SOPPA from the superoperator resolvent: two-orbital H₂

General equations

The second-order polarisation propagator approximation (SOPPA) counts orders in H − F, with F the Fock operator. Take ħ = 1, real orbitals and a normalised closed-shell Møller–Plesset reference Ψ. Define (X|Y) = ⟨Ψ|[X†,Y]|Ψ⟩ and ĤY = [H,Y]. For the dipole μ, projecting the resolvent onto operators h gives the polarisability

  α(ω) = (μ|(Ĥ − ω)⁻¹|μ) ≈ (μ|h)(h|Ĥ − ω|h)⁻¹(h|μ).

SOPPA takes h = (q†, −q, Q†, −Q), where q† and Q† create orthonormal particle–hole (ph) and two-particle–two-hole (2p2h) excitations of the Hartree–Fock determinant. It keeps these blocks and their de-excitation partners:

• through second order: A = (q†|Ĥ|q†), B = −(q†|Ĥ|q), Σ = (q†|q†), v = (q†|μ);
• through first order: C = (Q†|Ĥ|q†), w = (Q†|μ);
• at zeroth order: D = (Q†|Ĥ|Q†), (Q†|Q†) = 1.

Eliminating the 2p2h components gives, with matrices written by rows,

  Ã(ω) = A − Cᵀ(D − ω)⁻¹C,
  ṽ(ω) = v − Cᵀ(D − ω)⁻¹w,
  M = [[Ã(ω) − ωΣ, B], [B, Ã(−ω) + ωΣ]],
  α(ω) = pᵀM⁻¹p + wᵀ[(D − ω)⁻¹ + (D + ω)⁻¹]w,

where p = (ṽ(ω), ṽ(−ω)). Excitation energies Ω solve det M = 0.

The general statement, checked below, is that α and ph-dominated Ω are correct through second order, while first-order truncation gives time-dependent Hartree–Fock (TDHF).

The model

Place two electrons on two sites a distance L apart, with hopping t and on-site repulsion U. The bonding and antibonding orbitals g, u have gap Δ = 2t and exchange integral K = U/2. To display the 2p2h term, add an integral (uu|ug) = V/√2, which leaves F unchanged; inversion symmetry makes V = 0 in H₂.

Label the singlets |0⟩, |1⟩, |2⟩ by the occupation of u. Up to constants, F = Δ diag(0, 1, 2) and

  H = Δ [[0, 0, x], [0, 1 + x, y], [x, y, 2]],

with x = K/Δ and y = V/Δ, both taken in [0, 1). The operators are q† = |1⟩⟨0| + |2⟩⟨1|, Q† = |2⟩⟨0| and, along the bond, μ = d(q† + q) with d = eL/√2.

Through second order, Ψ ∝ |0⟩ − (x/2)|2⟩ + (xy/2)|1⟩. The commutators give

  A = Δ(1 + x + x²/2), B = Δ(x + x²),
  Σ = 1 − x²/2, v = dΣ,
  C = V, D = 2Δ, w = 0.

The metric Σ is thus reduced by the second-order occupation of u, x²/2. With α₀ = 2d²/Δ, the static polarisability is

  α = 2d²Σ²/(Ã(0) + B) = α₀(1 − x²/2)²/(1 + 2x + 3x²/2 − y²/2).

First-order truncation leaves the TDHF results α = α₀/(1 + 2x) and Ω = Δ√(1 + 2x).

Comparison with full configuration interaction (FCI)

For x = 0, the ground state is |0⟩. Inverting the {|1⟩, |2⟩} block of H gives α = α₀/(1 − y²/2), and that block's secular equation is Ã(Ω) = Ω. SOPPA reproduces both.

For H₂ (y = 0), put r = √(1 + x²). Diagonalising H gives ground energy Δ(1 − r) and squared transition dipole d²(1 − x/r). Hence

  FCI: α/α₀ = 1/[r(r + x)²] = 1 − 2x + 3x²/2 − 5x⁴/8 + …
  SOPPA: α/α₀ = 1 − 2x + 3x²/2 − 2x⁴ + …

  FCI: Ω/Δ = x + r
  SOPPA: Ω/Δ = √[(1 + 2x + 3x²/2)/(1 − x²/2)]

Both energies expand as 1 + x + x²/2 + O(x⁴), so at y = 0 the model agrees through third order.

The coupling x = K/Δ is varied in the plot of the static polarisability α/α₀ at y = 0, with the numerical example below marked at x = 0.250. All three curves start with the same slope, but TDHF departs upwards from FCI at order x², whereas SOPPA departs downwards only at order x⁴. At x = 1/2, TDHF is too high by 46 % and SOPPA is too low by 5.6 %.

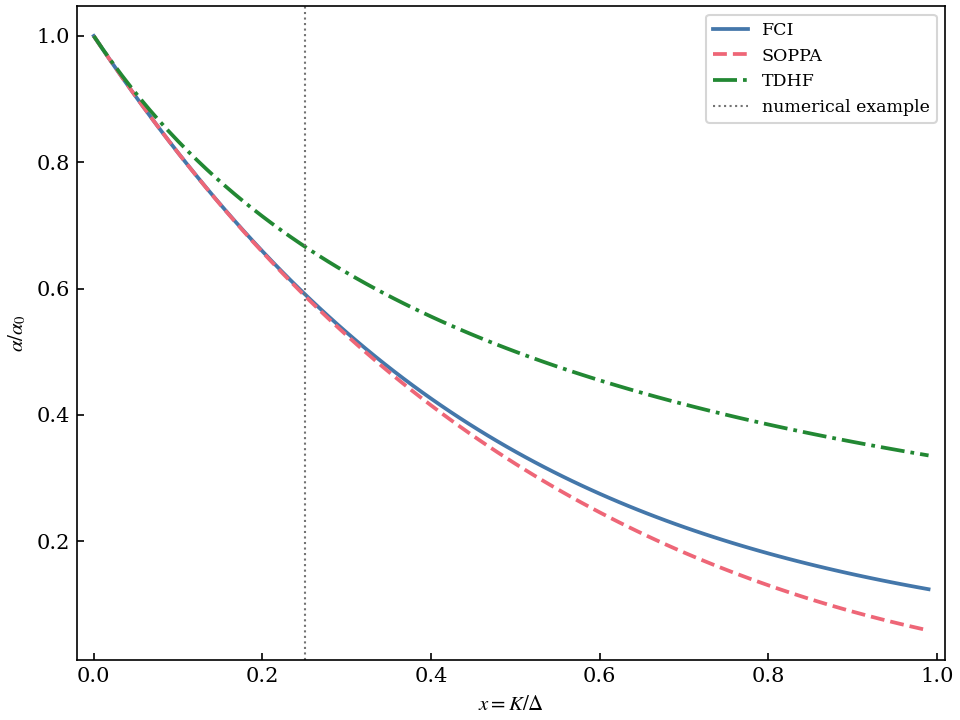

Reversing the sign of |1⟩ reverses V and μ, so α and Ω are even in y and contain no xy term. The two cases therefore confirm every term through second order.

Numbers

Assume t = 5 eV, U = 5 eV, L = 0.75 Å and V = 0, so x = 0.250.

  Method | α/(4πε₀) in Å³ | Ω in eV
  Zeroth order | 0.8100 | 10.00
  TDHF | 0.5400 | 12.25
  SOPPA | 0.4770 | 12.83
  FCI | 0.4790 | 12.81

TDHF overestimates the model's polarisability by 13 %, and SOPPA underestimates it by 0.43 %.